# Yielded asperities on a dry polyurethane pad: parameters from spot counts

## The readings

I want the height scale, summit radius, yield compression, contact modulus and yield pressure of the asperities on a model pad of dry, hard polyurethane at room temperature. The readings below are made up for this exercise and rounded as data are, so what I infer from them belongs to the model and not to a real pad.

Four fresh patches of the pad, each of area 4 cm², are pressed once against a rigid transparent flat. For each patch I set the gap $d$ between the flat and the pad's backing, and read the load $W$ and the number $n$ of contact spots. After unloading I count the number $n_y$ of spots that carry a permanent mark.

| Patch $j$ | Gap $d$ (µm) | Load $W$ (N) | Spots $n$ | Marked spots $n_y$ |
|---|---|---|---|---|
| 1 | 20.0 | 4.2 | 171 | 43 |
| 2 | 18.5 | 8.6 | 396 | 82 |
| 3 | 17.0 | 18.7 | 790 | 186 |
| 4 | 15.5 | 38.9 | 1722 | 379 |

The median area of the spots under load, pooled over the four patches, is $A_m$ = 440 µm². The scales of gap, area and load have independent relative calibration errors of 1 %, 4 % and 2 %, each common to all patches. I take these and the sampling of a finite number of asperities as the sources of error, and I quote errors as one standard deviation.

## Premises

1. The summits are paraboloids with a common radius of curvature $R$, standing on a rigid backing. They deform independently, at small slopes, without friction, adhesion or rate dependence. Up to yield they obey Hertz's law with the contact modulus $E^*=E/(1-\nu^2)$, where $E$ and $\nu$ are their Young's modulus and Poisson's ratio.
2. The summit heights $z$, measured from the backing, form a Poisson process. On each patch the mean number in $dz$ is $(N_0/s)\,e^{-(z-z_0)/s}\,dz$ for $z\ge z_0$, and all gaps satisfy $d\ge z_0$. A summit with $z>d$ makes one spot and is compressed by $\delta=z-d$.
3. A summit begins to yield when its peak contact pressure reaches $p_y=kY_h$, where $Y_h$ is the hardness and $k$ a constant. It keeps a mark if it has passed this point, and otherwise it keeps none.
4. Beyond yield the contact radius still follows Hertz's relation, and the pressure is the Hertz distribution cut off at $p_y$.

## From parameters to readings

Hertz's law gives the contact radius $a$, the pressure at distance $r$ from the axis, and the force:

$$a^2=R\delta,\qquad p(r)=\frac{2E^*}{\pi R}\sqrt{a^2-r^2},\qquad F=\frac43E^*R^{1/2}\delta^{3/2}.$$

The peak pressure is $p(0)=(2E^*/\pi)\sqrt{\delta/R}$. Setting it equal to $kY_h$ gives the compression at yield onset,

$$\delta_y=R\left(\frac{\pi kY_h}{2E^*}\right)^2. \tag{1}$$

By premise 2 the mean number of spots at gap $d$ is

$$\bar n(d)=N_0\,e^{-(d-z_0)/s}. \tag{2}$$

The yielded summits are those taller than $d+\delta_y$, so their fraction among the spots is

$$f=\frac{\bar n(d+\delta_y)}{\bar n(d)}=e^{-u},\qquad u\equiv\frac{\delta_y}{s}. \tag{3}$$

The load acts through the gap, and the gap has cancelled. The yielded fraction on first loading is therefore independent of load as long as $d\ge z_0$, and I have not used premise 4 to show it.

The same ratio with an arbitrary compression in place of $\delta_y$ shows that $x=\delta/s$ has the probability density $e^{-x}$ at each gap. This allows me to pool the spots of the four patches. The median of $x$ is $\ln2$, and the spot area $\pi R\delta$ increases with $\delta$, so

$$A_m=\pi Rs\ln2. \tag{4}$$

For the load I need premise 4. With $a_y^2=R\delta_y$, the Hertz pressure exceeds $p_y$ inside the radius $\sqrt{a^2-a_y^2}$. The capped disc carries $\pi p_y(a^2-a_y^2)$ and the ring around it carries $\tfrac23\pi p_ya_y^2$. Their sum is $F=\pi p_yR(\delta-\delta_y/3)$. Eliminating $p_y$ with (1), I write both branches as

$$F=\frac43E^*R^{1/2}s^{3/2}g(x),\qquad g(x)=\begin{cases}x^{3/2}, & x\le u,\\ \tfrac32\sqrt u\,(x-u/3), & x>u.\end{cases}$$

The function $g$ is continuous and vanishes at zero, so an integration by parts gives its mean:

$$\bar g=\int_0^\infty g'(x)\,e^{-x}dx=\frac32\left[\gamma(\tfrac32,u)+\sqrt u\,e^{-u}\right]=\frac{3\sqrt\pi}{4}\operatorname{erf}\sqrt u.$$

Here $\gamma(q,u)=\int_0^u x^{q-1}e^{-x}dx$, and I used $\gamma(\tfrac32,u)=\tfrac12\sqrt\pi\operatorname{erf}\sqrt u-\sqrt u\,e^{-u}$. The mean force per spot is then

$$\bar F=E^*\sqrt{\pi Rs^3}\,\operatorname{erf}\sqrt u. \tag{5}$$

It too is independent of the gap. The mean load $\bar n\bar F$ thus grows through the number of spots, while the distribution of their compressions stays fixed.

## Inversion

I reduce the readings to four quantities, $s$, $u$, $A_m$ and $\bar F$, of which $A_m$ is given directly.

**Height scale.** By (2), $\ln\bar n$ is linear in $d$ with slope $-1/s$. For a large Poisson count the variance of $\ln n_j$ is $1/n_j$ to first order, so I fit a straight line with weights $n_j$. With $N=\sum n_j$ and $\bar d=\sum n_jd_j/N$,

$$\frac1s=-\frac1S\sum_j n_j(d_j-\bar d)\ln n_j,\qquad S=\sum_j n_j(d_j-\bar d)^2. \tag{6}$$

The $N$ = 3079 spots give $s$ = 1.98 µm. The weighted sum of squared residuals is 1.4, below its two degrees of freedom, so the counts are consistent with exponential heights.

**Yielded fraction.** From patch 1 to patch 4 the nominal pressure rises from 10 kPa to 97 kPa. The fractions $n_y/n$ are 0.251, 0.207, 0.235 and 0.220. According to (3), each $n_{y,j}$ is binomial for given $n_j$, with one common probability. Its pooled estimate is $f=\sum n_{y,j}/N$ = 0.224, with error $\sqrt{f(1-f)/N}$ = 0.008. I test the independence of load with

$$\chi^2=\sum_j\frac{(n_{y,j}-fn_j)^2}{n_jf(1-f)}.$$

The result, 2.1, is below its three degrees of freedom, so the readings are consistent with a constant fraction. Then $u=-\ln f$ = 1.50. This exceeds $\ln2$, which means that the median spot is still elastic.

The cancellation of the gap in (3) means that the counts of all spots and of marked spots, plotted against $d$ on a logarithmic scale, should follow parallel lines. The upper line is the fit of (2) with $s$ = 1.98 µm, and the lower line is the same fit multiplied by the pooled $f$ = 0.224, with no slope of its own adjusted. The marked counts follow it at all four gaps, and the horizontal distance between the lines is the yield compression $\delta_y=us$ = 2.97 µm.

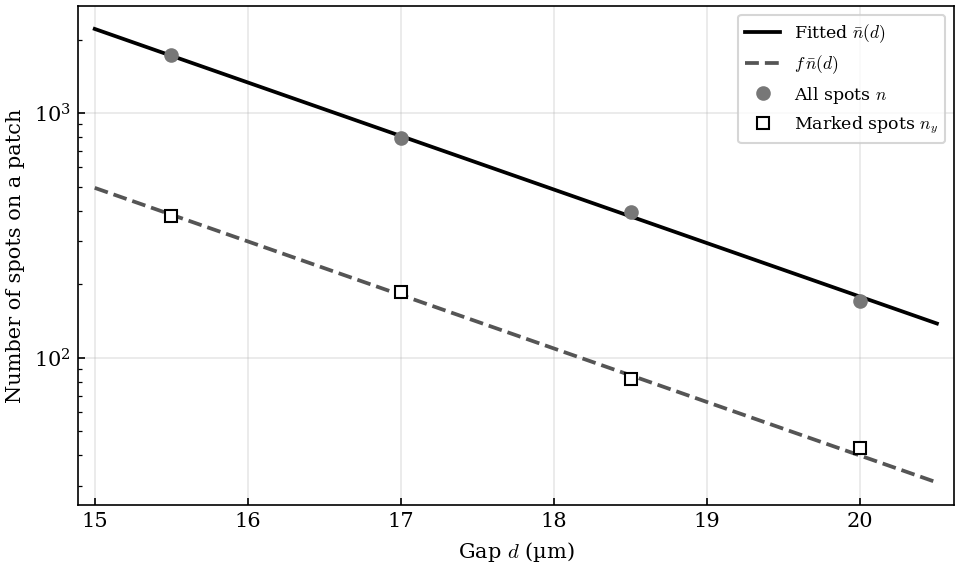

**Mean force.** The pooled value is $\bar F=\sum W_j/N$ = 22.9 mN.

Solving (3), (4), (5) and (1) in turn gives

$$\delta_y=us,\qquad R=\frac{A_m}{\pi s\ln2},$$

$$E^*=\frac{\bar F}{s\operatorname{erf}\sqrt u}\sqrt{\frac{\ln2}{A_m}},\qquad p_y=\frac{2\ln2}{\sqrt\pi}\,\frac{\bar F}{A_m}\,\frac{\sqrt u}{\operatorname{erf}\sqrt u}. \tag{7}$$

I obtain $\delta_y$ = 2.97 µm, $R$ = 102 µm, $E^*$ = 499 MPa and $p_y$ = 54.2 MPa. The height scale has dropped out of $p_y$, so an error in the gap scale does not reach it.

The constants $k$ and $Y_h$ enter the model as a product, and these readings cannot separate them. With an assumed $k$ = 0.6, the model's hardness is $Y_h$ = 90 MPa. Likewise $N_0$ and $z_0$ enter (2) as the combination $N_0e^{z_0/s}$ and remain individually undetermined.

## How the errors carry through

I work to first order in the errors and to leading order in $1/N$. Logarithmic differentiation of (7) gives

$$\begin{pmatrix}\Delta\ln\delta_y\\ \Delta\ln R\\ \Delta\ln E^*\\ \Delta\ln p_y\end{pmatrix}=\begin{pmatrix}1&1&0&0\\ -1&0&1&0\\ -1&-b&-\tfrac12&1\\ 0&\tfrac12-b&-1&1\end{pmatrix}\begin{pmatrix}\Delta\ln s\\ \Delta\ln u\\ \Delta\ln A_m\\ \Delta\ln\bar F\end{pmatrix}, \tag{8}$$

where

$$b=\frac{d\ln\operatorname{erf}\sqrt u}{d\ln u}=\sqrt{\frac u\pi}\,\frac{e^{-u}}{\operatorname{erf}\sqrt u}$$

has the value 0.169. If $J$ is the matrix in (8) and $C$ the covariance matrix of the four relative errors on the right, the relative errors of the parameters have the covariance $JCJ^{\mathsf T}$.

Inserting the variances $1/n_j$ into (6) gives $1/S$ for the variance of $1/s$, hence $C_{ss}=s^2/S$. The distribution of the compressions does not depend on the counts, so the error in $s$ is uncorrelated with the other three. Those three come from one sample of compressions, and I need their covariances.

Each of the three relative errors is a sample average $N^{-1}\sum_i\psi(x_i)$ of a function with zero mean. Let $\theta$ be the unit step. The measured fraction is the average of $\theta(x-u)$, and $\Delta\ln u=-\Delta f/(fu)$. If the share of spots above the true median exceeds $\tfrac12$ by $\epsilon$, the sample median of $x$ moves up by $2\epsilon$, because the density there is $\tfrac12$. The measured force per spot is proportional to the average of $g$. These three statements give

$$\psi_u=\frac{1-\theta(x-u)/f}{u},\qquad \psi_A=\frac{2\theta(x-\ln2)-1}{\ln2},\qquad \psi_F=\frac{g(x)}{\bar g}-1.$$

The spots are independent, so $NC_{\alpha\beta}=\int_0^\infty\psi_\alpha\psi_\beta\,e^{-x}dx$. I split the integrals at $\ln2$ and at $u$, using $u>\ln2$:

| Element | Formula | Value |
|---|---|---|
| $NC_{uu}$ | $(1-f)/(fu^2)$ | 1.55 |
| $NC_{AA}$ | $1/(\ln2)^2$ | 2.08 |
| $NC_{FF}$ | $[6-(6+\tfrac32u)e^{-u}]/\bar g^2-1$ | 1.80 |
| $NC_{uA}$ | $-1/(u\ln2)$ | −0.965 |
| $NC_{uF}$ | $[1-\sqrt u\,(u+\tfrac32)/\bar g]/u$ | −1.34 |
| $NC_{AF}$ | $[1-2\gamma(\tfrac52,\ln2)/\bar g]/\ln2$ | 1.21 |

The signs say that a sample with an excess of tall summits gives a smaller $u$ together with a larger median area and a larger mean force. The calibration errors add their squares to $C_{ss}$, $C_{AA}$ and $C_{FF}$. Carrying both parts through (8), I find:

| Parameter | Value | Sampling error (%) | Calibration error (%) | Total error (%) |
|---|---|---|---|---|
| $s$ | 1.98 µm | 2.7 | 1.0 | 2.8 |
| $\delta_y$ | 2.97 µm | 3.5 | 1.0 | 3.6 |
| $R$ | 102 µm | 3.7 | 4.1 | 5.5 |
| $E^*$ | 499 MPa | 3.4 | 3.0 | 4.6 |
| $p_y$ | 54.2 MPa | 2.1 | 4.5 | 4.9 |

Dropping the off-diagonal elements would raise the sampling error of $p_y$ from 2.1 % to 3.6 %. The reason is that $p_y$ contains the ratio $\bar F/A_m$, whose numerator and denominator fluctuate together.

At fixed gaps the sampling errors fall as $N^{-1/2}$ with increasing patch area, and the calibration errors stay as they are. Sampling is the larger part for $\delta_y$, so larger patches would improve it. Calibration is the larger part for $p_y$, with the area scale as its largest term.

## What rests on premises 3 and 4

**The force beyond yield.** I now relax premise 4. I require that a yielded spot be no smaller than it was at yield onset, and that its force lie between the force at onset and the Hertz force at the same compression. Equations (2) and (3) are unchanged, and (4) still holds because the median spot is elastic. Hence $s$, $\delta_y$ and $R$ keep their values, and so does the ratio $p_y/E^*=(2/\pi)\sqrt{\delta_y/R}$ = 0.109.

In (5) the factor $\operatorname{erf}\sqrt u$ is replaced by a factor $\Phi$. The Hertz force gives $\Phi=1$. A force that stays constant after yield removes the term $\sqrt u\,e^{-u}$ from the bracket in $\bar g$, so that

$$\operatorname{erf}\sqrt u-2\sqrt{u/\pi}\;e^{-u}\le\Phi\le1.$$

At the measured $\bar F$, both $E^*$ and $p_y$ are proportional to $1/\Phi$. This puts $E^*$ between 457 and 754 MPa, and $p_y$ between 49.7 and 81.9 MPa. Both upper ends lie more than five standard deviations above the tabulated values, so the tabulated errors of these two parameters are conditional on premise 4.

**The visibility of marks.** I restore premise 4 and suppose instead that a mark is seen when the compression exceeds $\delta_y+\delta_0$. The argument that led to (3) then gives a marked fraction $e^{-(\delta_y+\delta_0)/s}$. This is also independent of load, so the $\chi^2$ test cannot detect the threshold, and the correct value of $u$ becomes $-\ln f-\delta_0/s$, with $f$ the marked fraction.

For an assumed $\delta_0$ = 0.5 µm the corrected $u$ is 1.24, still above $\ln2$. Equations (7) then give $\delta_y$ = 2.47 µm and $p_y$ = 51.2 MPa, lower than before by 17 % and 5.6 %. The yielded fraction becomes 0.288, again the same at all four loads. For any $\delta_0\ge0$ the marked fraction, measured as 0.224 ± 0.008, is a lower bound on the load-independent fraction of contacting asperities that have yielded.